\section{Drying time of a residual hemispherical droplet}
\label{app:drying}

A droplet of immersion water is left on a flat resist surface behind the moving meniscus. While it dries, the resist below it stays wet and any dissolved, non-volatile material becomes more concentrated. This appendix derives the drying time from a vapour field with a single mode, evaluates it for a model droplet, and compares it with the solution that contains all modes and with the law for other contact angles.

\subsection{Premises and conventions}

The droplet is a hemisphere of radius $R(t)$ with $R(0)=R_0$. Its contact angle, measured through the liquid, stays at $\pi/2$, and its contact line recedes freely. Droplet, substrate and gas share one temperature $T$. The liquid has constant density $\rho$ and loses mass by evaporation alone; in particular, the mass taken up by the resist is left out of the mass balance.

The vapour has mass concentration $c$, that is, mass per volume of gas, and moves by diffusion with constant diffusivity $D_v$. The gas fills the half-space above the substrate, and the substrate is impermeable to vapour. At the liquid surface $c=c_{\rm sat}$. Far away $c=\mathrm{RH}\,c_{\rm sat}$, where the relative humidity is a fraction with $0\le\mathrm{RH}<1$. The driving difference is
\begin{equation}
\Delta c=c_{\rm sat}(1-\mathrm{RH}).
\label{eq:dc}
\end{equation}
Curvature and solutes leave $c_{\rm sat}$ unchanged. The vapour field is quasi-steady: at each instant it solves the stationary diffusion equation for the current radius.

The origin lies at the centre of the wetted disc, $r$ is the distance from it, $z$ is the height above the substrate, and $\mu=z/r$ is the cosine of the polar angle. The gas occupies $r>R$, $0<\mu\le 1$.

\subsection{The one-mode model}

The excess concentration $u=c-\mathrm{RH}\,c_{\rm sat}$ obeys
\begin{equation}
\nabla^2u=0,\qquad u(r=R)=\Delta c,\qquad
\left.\frac{\partial u}{\partial z}\right|_{z=0}=0,\qquad
u\to0\ \ (r\to\infty).
\label{eq:bvp}
\end{equation}
The smallest trial field has one mode with one amplitude,
\begin{equation}
u=a_0\,\frac{R}{r}.
\label{eq:onemode}
\end{equation}
The function $1/r$ satisfies Laplace's equation for $r>0$. Its vertical derivative is $-z/r^3$, which vanishes on the substrate, so the wall condition holds. The surface condition fixes $a_0=\Delta c$.

No second solution exists. The difference $w$ of two decaying solutions vanishes on the droplet and has zero normal derivative on the substrate. Green's identity then gives $\int|\nabla w|^2\,dV=0$, because the contribution of a distant hemisphere tends to zero. Hence $w$ is constant, and its value on the droplet makes it zero. The single mode therefore solves the stated boundary-value problem exactly.

The outward diffusive flux at the surface is $-D_v\,\partial u/\partial r=D_v\Delta c/R$. Multiplication by the hemispherical area $2\pi R^2$ gives the evaporation rate
\begin{equation}
J=2\pi D_vR\,\Delta c .
\label{eq:rate}
\end{equation}
The rate is proportional to the radius, since the area grows as $R^2$ while the concentration gradient falls as $1/R$.

The droplet mass is $m=\tfrac{2}{3}\pi\rho R^3$. Mass balance, $dm/dt=-J$, becomes
\begin{equation}
2\pi\rho R^2\frac{dR}{dt}=-2\pi D_vR\,\Delta c
\quad\Longrightarrow\quad
\frac{d(R^2)}{dt}=-\frac{2D_v\Delta c}{\rho}.
\label{eq:ode}
\end{equation}
The squared radius decreases linearly in time:
\begin{equation}
R(t)=R_0\sqrt{1-\frac{t}{t_d}},\qquad
t_d=\frac{\rho R_0^2}{2D_vc_{\rm sat}(1-\mathrm{RH})}.
\label{eq:td}
\end{equation}
Here $t_d$ is the time at which the radius reaches zero. Doubling the initial radius multiplies it by 4, and raising the humidity from 0 to $1/2$ at fixed temperature doubles it.

The initial mass $m_0$ and initial rate $J_0$ give another form of the same result,
\begin{equation}
t_d=\frac{3}{2}\,\frac{m_0}{J_0}.
\label{eq:massrate}
\end{equation}
The factor $3/2$ arises because the rate falls as the droplet shrinks. Keeping the initial rate throughout would give the shorter time $m_0/J_0$.

\subsection{Numbers for a model droplet}

Consider an initial radius of 100 $\mu$m, a temperature of 35 $^\circ$C, or 308.15 K, and dry air, $\mathrm{RH}=0$. The model liquid has an assumed density of 1000 kg/m$^3$ and an assumed saturation pressure $p_{\rm sat}$ of 5600 Pa. The assumed vapour diffusivity is 0.25 cm$^2$/s. The molecular mass $m_w$ is 18.015 amu. With the vapour treated as an ideal gas,
\begin{equation}
c_{\rm sat}=\frac{m_wp_{\rm sat}}{k_BT},
\label{eq:csat}
\end{equation}
which gives 39.4 g/m$^3$. Equation~(\ref{eq:td}) then yields a drying time of 5.08 s. The constant-rate time $m_0/J_0$ is 3.39 s. These times belong to the model with the assumed parameters.

\begin{table}[ht]
\centering
\caption{Drying of the model droplet. The volume ratio is $V/V_0=(1-t/t_d)^{3/2}$.}
\label{tab:history}
\begin{tabular}{cccc}
\hline
$t/t_d$ & $t$ (s) & $R$ ($\mu$m) & $V/V_0$\\
\hline
0 & 0 & 100 & 1\\
$1/4$ & 1.27 & 86.6 & 0.650\\
$1/2$ & 2.54 & 70.7 & 0.354\\
$3/4$ & 3.81 & 50 & 0.125\\
1 & 5.08 & 0 & 0\\
\hline
\end{tabular}
\end{table}

Half of the liquid has evaporated at $t=t_d(1-2^{-2/3})$, which is 1.88 s. The second half takes longer than the first because the smaller droplet has a lower total evaporation rate.

The factor $3/2$ in Eq.~(\ref{eq:massrate}) is illustrated by plotting the remaining volume fraction of the model droplet against time, for an initial radius of 100 $\mu$m in dry air at 35 $^\circ$C, together with the line for an evaporation rate held at $J_0$. Both curves start with the same slope, but the shrinking droplet loses liquid ever more slowly and dries at 5.08 s, whereas the constant-rate line reaches zero at 3.39 s.

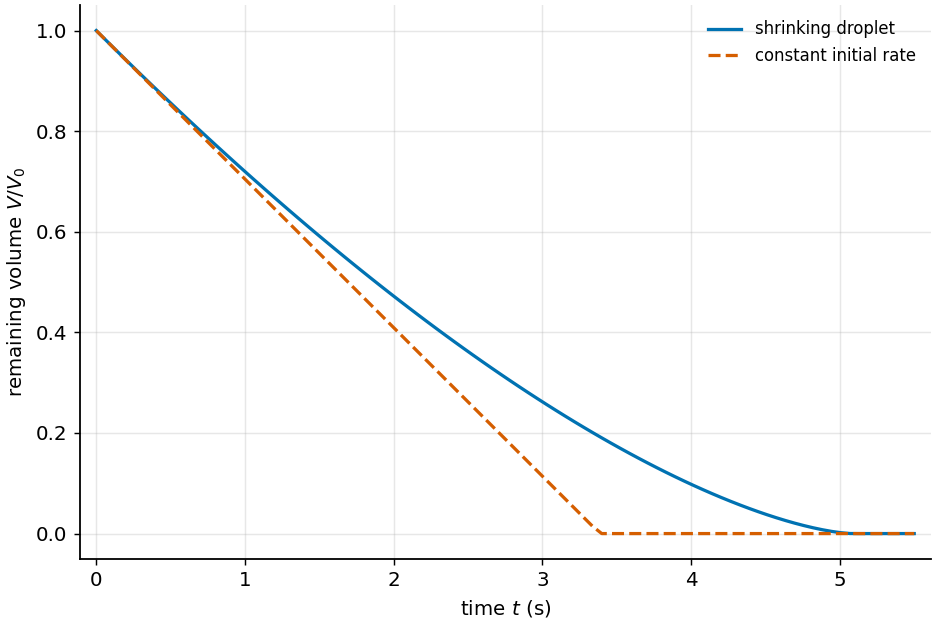

The quasi-steady premise can be expressed through two times. Vapour diffuses over the distance $R_0$ in a time of order $R_0^2/D_v$, and
\begin{equation}
\frac{R_0^2/D_v}{t_d}=\frac{2\Delta c}{\rho}.
\label{eq:ratio}
\end{equation}
For the model droplet this ratio is 7.88 × 10⁻⁵. It does not depend on the initial radius.

\subsection{Comparison with the solution in all modes}

Let the surface excess be a bounded function $f(\mu)$ instead of the constant $\Delta c$. The general decaying, axisymmetric solution is a sum of terms $r^{-l-1}P_l(\mu)$, with Legendre polynomials $P_l$. The wall condition requires $P_l'(0)=0$, which selects even $l=2n$. Thus
\begin{equation}
u=\sum_{n=0}^{\infty}a_n\left(\frac{R}{r}\right)^{2n+1}P_{2n}(\mu),
\qquad
a_n=(4n+1)\int_0^1f(\mu)P_{2n}(\mu)\,d\mu .
\label{eq:modes}
\end{equation}
The coefficients follow from the orthogonality of the even polynomials on $0\le\mu\le1$, where the integral of $P_{2n}^2$ equals $1/(4n+1)$.

Since the field is stationary and the wall is impermeable, the same total current crosses every hemisphere of radius $r>R$. Integration of the flux over such a hemisphere gives
\begin{equation}
J=2\pi D_v\sum_{n=0}^{\infty}(2n+1)a_n\frac{R^{2n+1}}{r^{2n}}
\int_0^1P_{2n}(\mu)\,d\mu
=2\pi D_vRa_0 .
\label{eq:allmodes}
\end{equation}
The last step uses the orthogonality of $P_{2n}$ to $P_0=1$ for $n\ge1$. The amplitude $a_0$ is the area average of $f$ over the hemisphere. Higher modes redistribute the evaporation over the surface without changing its total.

For the isothermal droplet $f=\Delta c$, so $a_0=\Delta c$ and all other amplitudes vanish. The full solution reduces to Eq.~(\ref{eq:onemode}), and Eq.~(\ref{eq:td}) follows without truncation of the series.

A two-mode field shows the difference between local and total evaporation. Take
\begin{equation}
f(\mu)=\Delta c\,[1+\beta P_2(\mu)],\qquad
j(\mu)=\frac{D_v\Delta c}{R}\,[1+3\beta P_2(\mu)],
\label{eq:twomode}
\end{equation}
where $j$ is the outward flux at the surface. For an assumed $\beta$ of 0.2, the flux at the apex is 1.60 times its uniform value, and the flux at the contact line is 0.700 times that value. The total rate is still Eq.~(\ref{eq:rate}). If $\beta$ stays constant and flow inside the liquid maintains the hemispherical shape, the drying time is also unchanged. This second field departs from the isothermal premise through its non-uniform surface concentration; it serves to test the role of the added mode.

\subsection{Comparison with other fixed contact angles}

Let a spherical cap have a constant contact angle $\theta$, with $0<\theta<\pi$, and a wetted disc of radius $a(t)$, $a(0)=a_0^{\rm disc}$. Its volume is $v(\theta)a^3$, where
\begin{equation}
v(\theta)=\frac{\pi}{3}\,
\frac{2-3\cos\theta+\cos^3\theta}{\sin^3\theta}.
\label{eq:cap}
\end{equation}
If all lengths are divided by $a$, the boundary-value problem depends on $\theta$ alone. The evaporation rate therefore has the form $J=g(\theta)D_va\,\Delta c$, with a dimensionless function $g$. Mass balance gives
\begin{equation}
3v\rho a^2\frac{da}{dt}=-gD_va\,\Delta c
\quad\Longrightarrow\quad
t_d(\theta)=\frac{3v(\theta)}{2g(\theta)}\,
\frac{\rho\,(a_0^{\rm disc})^2}{D_v\Delta c}.
\label{eq:general}
\end{equation}
The linear decrease of the squared radius thus holds for each fixed contact angle in this range. The angle enters through the prefactor. At $\theta=\pi/2$, Eq.~(\ref{eq:cap}) gives $v=2\pi/3$ and Eq.~(\ref{eq:rate}) gives $g=2\pi$. The prefactor is then $1/2$, in agreement with Eq.~(\ref{eq:td}).

\subsection{Wetting time and onset of a residue}

The drying time is the wetting time at the centre of the footprint. A point at distance $s\le R_0$ from the centre becomes dry when $R(t)=s$. Its wetting time is
\begin{equation}
\tau(s)=t_d\left(1-\frac{s^2}{R_0^2}\right),
\qquad
\frac{1}{\pi R_0^2}\int_0^{R_0}\tau(s)\,2\pi s\,ds=\frac{t_d}{2}.
\label{eq:wet}
\end{equation}
The time available for uptake by the resist thus falls from $t_d$ at the centre to zero at the initial contact line. Its area average for the model droplet is 2.54 s.

For the residue, let a non-volatile solute have initial mass concentration $C_0$ and solubility $C_*>C_0$. It stays in the liquid, remains uniformly mixed and does not alter the drying law. Conservation of solute gives $C(t)=C_0[R_0/R(t)]^3$. With $q=C_0/C_*$, saturation occurs at
\begin{equation}
R_*=R_0q^{1/3},\qquad
t_*=t_d\left(1-q^{2/3}\right).
\label{eq:residue}
\end{equation}
For an assumed $q$ of 0.001, the radius at saturation is 10 $\mu$m and the time is 5.03 s. The remaining drying interval is 0.0508 s. If precipitation starts at saturation and the contact line continues to recede, the deposit lies within a disc of radius $R_*$. A lower initial solute concentration delays its onset and reduces this disc, while $t_d$ remains the upper limit of the wetting time.